RESPONSE OF THE RETROGRADE SOLUBILITY MAXIMUM TO CHANGED CONDITIONS

QUESTION

A wafer of a model semiconductor S carries a liquid droplet of S and a metal impurity M. The system is of the same kind as silicon contaminated with iron, but its parameters are assumed, and all numerical results belong to the model.

Assumed parameters:
melting enthalpy of S: L = 50 kJ/mol
melting point of S: T_m = 1700 K
enthalpy of transfer of M from the liquid into the solid: H = 200 kJ/mol
partition coefficient at the melting point: k_m = 10⁻⁵

Premises and conventions:
• x_l and x_s are the mole fractions of M in the liquid and in the solid. The solid solubility is the value of x_s in equilibrium with the liquid.
• The liquid is ideal. The solid is so dilute that the activity of S in it is set to 1.
• L and H are positive and independent of temperature.
• k = x_s/x_l depends on temperature as exp(−H/(RT)), with k = k_m at T_m.
• Solid and liquid coexist at every temperature considered, and no other phase forms.

Find the temperature T* at which x_s is largest. Then predict, first by reasoning and then by calculation, how T* and the largest solubility x_s* respond to each of the changes (a) to (d), made one at a time. In (e), predict the response of x_s itself.

(a) H is raised by 10 %.
(b) L is raised by 10 %.
(c) T_m is lowered by 20 K.
(d) Half of the metal atoms in the droplet are replaced by a second metal N, and the ratio M:N in the liquid is held at 1:1.
(e) The parameters keep their first values, but the wafer is equilibrated 50 K below T*, or 50 K above it.

In (a) to (c), k_m keeps its value at the melting point that applies.

SOLUTION

1. The reference state

Equilibrium of S between solid and liquid requires equal chemical potentials. With constant L, the pure liquid lies above the pure solid by L(1 − T/T_m) per mole. In the ideal liquid, mixing lowers the chemical potential of S by −RT ln(1 − x_l). Hence

RT ln(1 − x_l) = −L(1 − T/T_m).

Define u = 1/T − 1/T_m, which is zero at the melting point and grows on cooling. Then

x_l = 1 − exp(−Lu/R)
k = k_m exp(−Hu/R)
x_s = k_m [1 − exp(−Lu/R)] exp(−Hu/R).

Two tendencies compete on cooling: the liquid becomes richer in M, while the solid accepts a smaller share of it. The logarithmic derivative shows both:

d ln x_s/du = (L/R)/[exp(Lu/R) − 1] − H/R.

The first term is the gain from the liquid, the second the loss from partition. The gain falls steadily from infinity at u = 0 towards zero, while the loss is constant. They are therefore equal at one value u*, and x_s has its maximum there. The balance gives exp(Lu*/R) = 1 + L/H, so that

x_l* = L/(L + H)
1/T* = 1/T_m + (R/L) ln(1 + L/H).

Inserting u* into x_s gives the height of the maximum:

x_s* = k_m [L/(L + H)] [H/(L + H)]^(H/L).

For the model:
x_l* = 0.200
T* = 1599.1 K
x_s* = 8.19 × 10⁻⁷

2. Change (a): larger H

Reasoning. The loss term H/R becomes larger and the gain term stays as it was. On cooling from T_m, the falling gain meets the loss earlier, at smaller u. T* therefore rises. With k_m fixed, a larger H also lowers k at every temperature below T_m. The whole solubility curve drops there, and its maximum drops with it.

Size. Differentiating u* = (R/L) ln(1 + L/H) gives ∂u*/∂H = −R/[H(H + L)]. Since δT* = −T*² δu* at fixed T_m, to first order

δT* = T*² [R/(H + L)] (δH/H).

This predicts a rise of 8.50 K.

For the height, the derivative of ln x_s with respect to u vanishes at the maximum. The first-order change is thus the change at fixed u:

δ ln x_s* = −(Hu*/R)(δH/H) = −(H/L) ln(1 + L/H) (δH/H).

This predicts a change of ln x_s* by −0.0893.

Calculation with the full formulas:
new T* = 1607.0 K, a rise of 7.84 K
x_s* falls by 8.19 %

3. Change (b): larger L

Reasoning. A larger L makes the liquid richer in M at every temperature below T_m, so the whole solubility curve rises there and x_s* increases. The direction of T* needs the relative gain on cooling. With z = Lu/R, the gain term is (1/u) z/(e^z − 1). The series (e^z − 1)/z = 1 + z/2 + z²/6 + … grows with z, so at fixed u the gain term falls when L grows. The liquid is richer, but its relative enrichment per step of u is smaller. The gain meets the unchanged loss earlier, and T* rises.

Size. Differentiation of u* with respect to L leads to

δT* = T*² (R/L) [ln(1 + L/H) − L/(L + H)] (δL/L).

The bracket is positive, because ln(1 + y) is the integral of 1/(1 + t) from 0 to y, and the integrand exceeds 1/(1 + y) for t below y. The bracket is a difference of two terms: a larger L reduces the factor R/L but increases the logarithm. The predicted rise is 0.98 K. For equal relative changes, the first-order response to H is 8.6 times the response to L in this model.

For the height, the change at fixed u is

δ ln x_s* = (u*/R) δL/[exp(Lu*/R) − 1] = (Hu*/R)(δL/L),

where exp(Lu*/R) − 1 = L/H was used. It has the same size as in (a) and the opposite sign: +0.0893.

Calculation with the full formulas:
new T* = 1600.1 K, a rise of 0.97 K
x_s* rises by 8.83 %

Cross-check of (a) and (b). If H and L are both raised by 10 %, their ratio is unchanged. The formula for x_s* contains H and L through this ratio alone, so the height stays the same, in agreement with the opposite first-order terms. The distance u* is divided by the common factor, and T* becomes 1607.8 K, a rise of 8.67 K. The sum of the two first-order shifts is 9.49 K.

4. Change (c): lower melting point

Reasoning. Neither the gain term nor the loss term contains T_m when both are written in u. The balance stays at the same u*, and T* follows the melting point downwards. Written in u, the whole function x_s is unchanged at fixed k_m, so x_s* keeps its value.

Size. From T* = T_m/(1 + u*T_m),

dT*/dT_m = 1/(1 + u*T_m)² = (T*/T_m)².

This factor is smaller than 1 because u* is positive. T* therefore falls by less than the melting point does. The first-order prediction is a fall of 17.70 K.

Calculation with the full formula:
new T* = 1581.4 K, a fall of 17.71 K
x_s* is unchanged

5. Change (d): a second metal in the droplet

Further premises: the three-component liquid is ideal, and the solid remains dilute in both metals, so that N does not alter the partition coefficient of M.

Reasoning. In an ideal liquid the activity of S equals its mole fraction, whichever metal makes up the remainder. The total metal fraction at equilibrium is therefore still 1 − exp(−Lu/R). Half of this metal is M, so the fraction of M in the liquid is halved at every temperature. A constant factor does not move a maximum.

Calculation. The solubility of M becomes

x_s = (k_m/2) [1 − exp(−Lu/R)] exp(−Hu/R).

The factor 1/2 adds a constant to ln x_s and disappears from the derivative. Hence:
T* = 1599.1 K, unchanged
x_s* = 4.10 × 10⁻⁷, half the reference value

6. Change (e): another equilibration temperature

Reasoning. T* is the maximum, so the solubility falls in both directions. Below T* the loss from partition outweighs the enrichment of the liquid. Above T* the liquid becomes poor in M faster than k grows. There is no first-order term in the temperature step; the size comes from the curvature.

Size. The second derivative of ln x_s at u* is

d² ln x_s/du² = −H(H + L)/R².

A small temperature step δT changes u by −δT/T*² to first order. To lowest order in δT,

ln(x_s/x_s*) = −H(H + L)(δT)²/(2R²T*⁴).

This estimate has the same value for both directions and predicts a loss of 12.9 %.

Calculation with the full expression:

50 K below T*:
x_l = 0.291
x_s = 7.35 × 10⁻⁷, a loss of 10.3 %

50 K above T*:
x_l = 0.103
x_s = 6.68 × 10⁻⁷, a loss of 18.4 %

Both signs agree with the reasoning. The loss is larger on the hot side, and the symmetric estimate lies between the two values. A wafer saturated at T* and then re-equilibrated with its droplet at either temperature must reject M from the solid, on heating as well as on cooling.

7. Summary of the responses

(a) H raised: T* rises, x_s* falls.
(b) L raised: T* rises by less than in (a), x_s* rises.
(c) T_m lowered: T* falls by less than T_m does, x_s* is unchanged.
(d) Half of M replaced by N: T* is unchanged, x_s* is halved.
(e) Temperature moved away from T* in either direction: x_s falls.

Temperature T is the variable against which the solid solubility x_s is plotted, for the reference state (L = 50 kJ/mol, H = 200 kJ/mol, T_m = 1700 K) and for the changes (a) to (d), made one at a time with k_m = 10⁻⁵ throughout. Relative to the vertical line at the reference T*, the maximum lies at higher temperature and lower in (a), at very slightly higher temperature and higher in (b), and at lower temperature but equal height in (c), while in (d) it stays in place at half the height. Each curve falls on both sides of its maximum, as in (e).

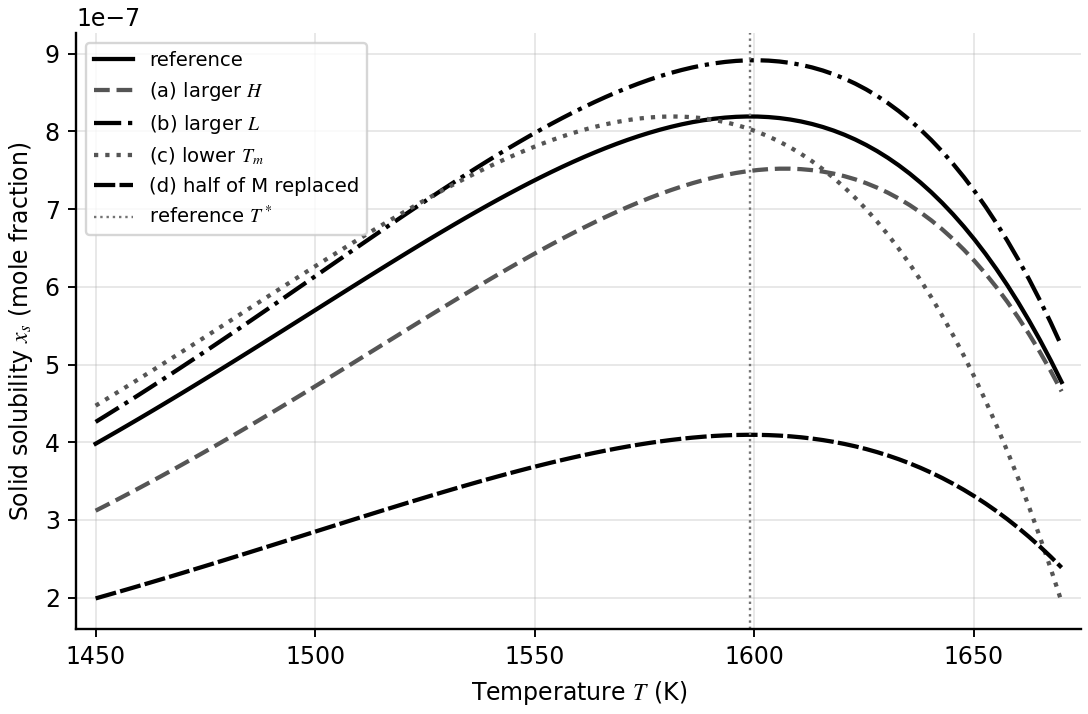

